# Energy-diffusion rate and damping crossover of a biaxial macrospin

A weakly damped in-plane free layer precesses many times before it exchanges an energy $k_BT$ with its surroundings. Its switching rate is then set by how fast energy diffuses up to the barrier, and it is proportional to the damping. This tutorial derives that rate, including its numerical prefactor, and the damping at which it meets the damping-independent transition-state rate.

## 1. Premises and conventions

The layer is a single macrospin with magnetic moment $\mu$ and direction $\mathbf m$, $|\mathbf m|=1$. The easy axis is $x$ and the film normal is $z$. With anisotropy field $B_k>0$ and effective demagnetizing field $B_d>0$, both in tesla, the energy is

$$E(\mathbf m)=\frac{\mu}{2}\left(B_d m_z^2-B_k m_x^2\right).$$

There is no applied field and no current. The minima lie at $\pm x$, the saddles at $\pm y$ and the maxima at $\pm z$. The energy is $-\mu B_k/2$ at the minima and $0$ at the saddles, so the barrier in units of $k_BT$ is

$$\Delta=\frac{\mu B_k}{2k_BT}.$$

The effective field is $\mathbf B=(B_k m_x,\,0,\,-B_d m_z)$. The motion follows the Landau–Lifshitz–Gilbert equation with $\gamma>0$ and Gilbert damping $\alpha\ll1$. To first order in $\alpha$ it reads

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B-\alpha\gamma\,\mathbf m\times(\mathbf m\times\mathbf B),$$

to which an isotropic, white thermal torque is added. Three further premises are used:

- The barrier is high, $\Delta\gg1$, at a fixed ratio $B_d/B_k$.
- The energy lost on one orbit at the saddle energy is much less than $k_BT$.
- The switching rate $k$ is the probability per unit time of a transfer from one well to the other.

## 2. Probability current on the sphere

Let $P(\mathbf m,t)$ be the probability per solid angle and $\nabla$ the gradient on the unit sphere. The component of $\mathbf B$ perpendicular to $\mathbf m$ is $-\nabla E/\mu$, so $|\nabla E|=\mu|\mathbf m\times\mathbf B|$. The damping term is therefore a drift $-(\alpha\gamma/\mu)\nabla E$, and the thermal torque adds a diffusion current $-D\nabla P$.

In equilibrium, $P\propto e^{-E/k_BT}$ must make the sum of drift and diffusion currents vanish. This fixes $D=\alpha\gamma k_BT/\mu$. With the precession velocity $\mathbf u=-\gamma\,\mathbf m\times\mathbf B$, the total current is

$$\mathbf J=P\mathbf u-\frac{\alpha\gamma}{\mu}\left(P\nabla E+k_BT\,\nabla P\right).$$

The velocity $\mathbf u$ is perpendicular to $\nabla E$, so precession runs along contours of constant energy and carries no probability across them.

## 3. From the sphere to the energy axis

Damping removes energy at the rate $(\alpha\gamma/\mu)|\nabla E|^2$. On a contour, a path element $dl$ takes the time $dt=dl/|\mathbf u|=\mu\,dl/(\gamma|\nabla E|)$. The loss on one closed orbit is therefore

$$S(E)=\alpha\oint|\nabla E|\,dl .$$

The diffusion term gives the energy a variance that grows at the rate $2D|\nabla E|^2$. Over one orbit this adds up to $2k_BT\,S$. When $S\ll k_BT$, both the mean loss and the random exchange $\sqrt{2k_BT\,S}$ are small compared with $k_BT$. Precession then spreads the probability evenly along each orbit before the energy changes appreciably, and $P$ becomes a function $g(E)$ within each well.

The probability current upward through a contour is the integral of the component of $\mathbf J$ along $\nabla E/|\nabla E|$:

$$j=-\frac{\alpha\gamma}{\mu}\left(g+k_BT\frac{dg}{dE}\right)\oint|\nabla E|\,dl=-\frac{\gamma}{\mu}\,S(E)\left(g+k_BT\frac{dg}{dE}\right).$$

## 4. Loss on the separatrix orbit

At the saddle energy $E=0$ the contour condition is $B_d m_z^2=B_k m_x^2$. This describes two great circles through $\pm y$. The boundary of the $+x$ well consists of two half circles, one with $m_z>0$ and one with $m_z<0$. With $\theta$ measured from $+y$, they are

$$m_y=\cos\theta,\qquad m_x=\sin\theta\sqrt{\frac{B_d}{B_k+B_d}},\qquad m_z=\pm\sin\theta\sqrt{\frac{B_k}{B_k+B_d}} .$$

On them $\mathbf m\cdot\mathbf B=B_k m_x^2-B_d m_z^2=0$, so

$$|\mathbf m\times\mathbf B|^2=|\mathbf B|^2=\sin^2\theta\,\frac{B_k^2B_d+B_d^2B_k}{B_k+B_d}=B_kB_d\sin^2\theta .$$

Each half circle contributes $\int_0^\pi\sin\theta\,d\theta=2$. The loss on the full orbit is

$$S_0=\alpha\mu\sqrt{B_kB_d}\,(2+2)=4\alpha\mu\sqrt{B_kB_d}.$$

Inserting $\mu=2\Delta k_BT/B_k$ gives

$$\boxed{\frac{S_0}{k_BT}=8\alpha\Delta\sqrt{\frac{B_d}{B_k}}}$$

## 5. Boundary condition at the saddle energy

Let $n_+$ and $n_-$ be the populations of the two wells. By symmetry both transfer rates equal $k$, so

$$\frac{d}{dt}(n_+-n_-)=-2k\,(n_+-n_-).$$

The population difference decays at the rate $\lambda=2k$. To find $\lambda$, consider the part of $P$ that changes sign under a half turn about $z$, which maps $(m_x,m_y,m_z)$ to $(-m_x,-m_y,m_z)$. This half turn leaves the energy and the equation of motion unchanged, and it exchanges the wells.

A contour with $E>0$ encircles $+z$ or $-z$, and the half turn maps it onto itself. The sign-changing part is constant along such a contour, so it equals its own negative there and vanishes. Since $g$ is continuous at the separatrix, the condition for this part in the $+x$ well is

$$g(0)=0 .$$

The rate $\lambda$ is therefore the rate at which a single well empties through an absorbing boundary at the saddle energy. The switching rate is half of it.

## 6. Current to the boundary

For a high barrier, nearly all of the population of the well sits within a few $k_BT$ of the minimum, and it decays slowly. Above that region $j$ is independent of energy. Define $G(E)=g\,e^{E/k_BT}$. The current equation becomes

$$\frac{dG}{dE}=-\frac{j\mu}{\gamma k_BT}\,\frac{e^{E/k_BT}}{S(E)} .$$

Integration from $E$ to the boundary, where $G(0)=0$, gives

$$G(E)=\frac{j\mu}{\gamma k_BT}\int_E^0\frac{e^{E'/k_BT}}{S(E')}\,dE' .$$

The exponential concentrates the integral within a few $k_BT$ of the top. This range is a vanishing fraction of the barrier as $\Delta\to\infty$, and $S$ is continuous up to $E=0$, so $S(E')$ may be replaced by $S_0$. The solution near the top is then

$$g(E)=G_0\left(e^{-E/k_BT}-1\right),\qquad j=\frac{\gamma}{\mu}\,S_0\,G_0 .$$

Substitution confirms it, because $g+k_BT\,dg/dE=-G_0$. Well below the top, $g$ approaches the Boltzmann form $G_0e^{-E/k_BT}$.

## 7. Population of the well

Near $+x$, the constraint $m_x^2=1-m_y^2-m_z^2$ turns the energy into

$$E=-\Delta k_BT+\frac{\mu}{2}\left[B_k m_y^2+(B_k+B_d)m_z^2\right].$$

For $\Delta\gg1$ the population is a Gaussian integral over $m_y$ and $m_z$:

$$n=G_0e^{\Delta}\,\frac{2\pi k_BT}{\mu\sqrt{B_k(B_k+B_d)}} .$$

The same square root appears in the small-angle precession frequency. Linearizing the undamped motion at $+x$ gives

$$\dot m_y=-\gamma(B_k+B_d)m_z,\qquad \dot m_z=\gamma B_k m_y,$$

and hence the angular frequency

$$\omega_0=\gamma\sqrt{B_k(B_k+B_d)} .$$

The population is therefore $n=G_0e^{\Delta}\,(\gamma k_BT/\mu)(2\pi/\omega_0)$.

## 8. The switching rate

Dividing the current by the population removes $G_0$ and $\gamma/\mu$:

$$\lambda=\frac{j}{n}=\frac{\omega_0}{2\pi}\,\frac{S_0}{k_BT}\,e^{-\Delta}.$$

With $k=\lambda/2$ and the loss from Section 4,

$$\boxed{k=\frac12\,\frac{\omega_0}{2\pi}\,8\alpha\Delta\sqrt{\frac{B_d}{B_k}}\;e^{-\Delta}}$$

Inserting $\omega_0$ gives the equivalent form

$$k=\frac{2\alpha\Delta}{\pi}\,\gamma\sqrt{B_d(B_k+B_d)}\;e^{-\Delta}.$$

At fixed fields and fixed $\Delta$, halving the damping doubles the mean dwell time $1/k$.

## 9. Damping crossover

Now replace the premise of small loss by the premises of transition-state theory:

- States of the well at the saddle energy are populated as in equilibrium.
- Each crossing of the line $m_x=0$ out of the well ends in the other well.
- Damping does not alter the precession during the crossing itself.

On the line $m_x=0$ the precession gives $\dot m_x=\gamma B_d m_y m_z$, and the energy is $\mu B_d m_z^2/2$. Near each saddle, one sign of $m_z$ leads out of the $+x$ well. The outward current at one saddle is

$$G_0\int_0^\infty\gamma B_d m_z\,e^{-\mu B_d m_z^2/(2k_BT)}\,dm_z=G_0\,\frac{\gamma k_BT}{\mu}.$$

Division by $n$ gives $(\omega_0/2\pi)e^{-\Delta}$ per saddle. The two saddles together give

$$k_{\mathrm{TS}}=2\,\frac{\omega_0}{2\pi}\,e^{-\Delta}.$$

Define the crossover damping $\alpha_\times$ by $k=k_{\mathrm{TS}}$. This requires $S_0/k_BT=4$, or

$$\boxed{\alpha_\times=\frac{1}{2\Delta}\sqrt{\frac{B_k}{B_d}}}$$

The value $\alpha_\times$ marks where the two limiting expressions meet. The energy-diffusion formula itself requires $S_0\ll k_BT$, which means $\alpha\ll\alpha_\times/4$.

## 10. Numerical illustration

Take a hypothetical in-plane free layer with damping $\alpha=$ 0.0001 and barrier $\Delta=$ 10. The model parameters $B_k=$ 0.05 T, $B_d=$ 0.8 T and a $g$-factor of 2 are assumed, with $\gamma=g\mu_B/\hbar$. Temperature and moment enter through $\Delta$, so they need no separate values.

| Quantity | Value |
|---|---|
| Precession frequency $\omega_0/2\pi$ | 5.77 × 10⁹ s$^{-1}$ |
| Loss per separatrix orbit $S_0/k_BT$ | 0.0320 |
| Random energy exchange per orbit $\sqrt{2S_0/k_BT}$ | 0.253 |
| Crossover damping $\alpha_\times$ | 0.0125 |
| Switching rate $k$ | 4190 s$^{-1}$ |
| Mean dwell time $1/k$ | 0.239 ms |
| Transition-state expression $k_{\mathrm{TS}}$ | 5.24 × 10⁵ s$^{-1}$ |

The damping lies below $\alpha_\times/4$, on the energy-diffusion side. The ratio $k/k_{\mathrm{TS}}$ is 0.00800, so using the transition-state expression here would understate the model's dwell time by a factor of 125. The listed $k$ is the leading term for high barrier and small loss, evaluated at the stated parameters.

At what damping do the two limiting rate expressions meet? The plot shows both against $\alpha$, with $\Delta=$ 10, $B_k=$ 0.05 T, $B_d=$ 0.8 T and $g=$ 2 held fixed. The energy-diffusion line rises in proportion to $\alpha$ and reaches the constant transition-state value at $\alpha_\times=$ 0.0125, but it describes the switching rate only well to the left of $\alpha_\times/4=$ 0.00313.

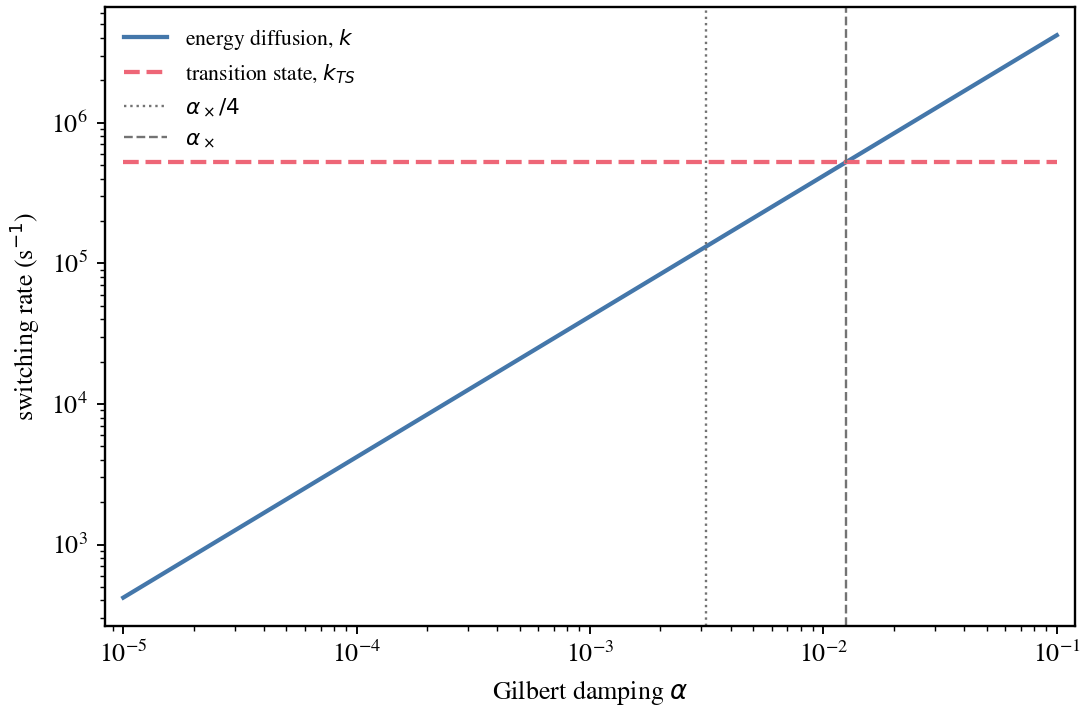

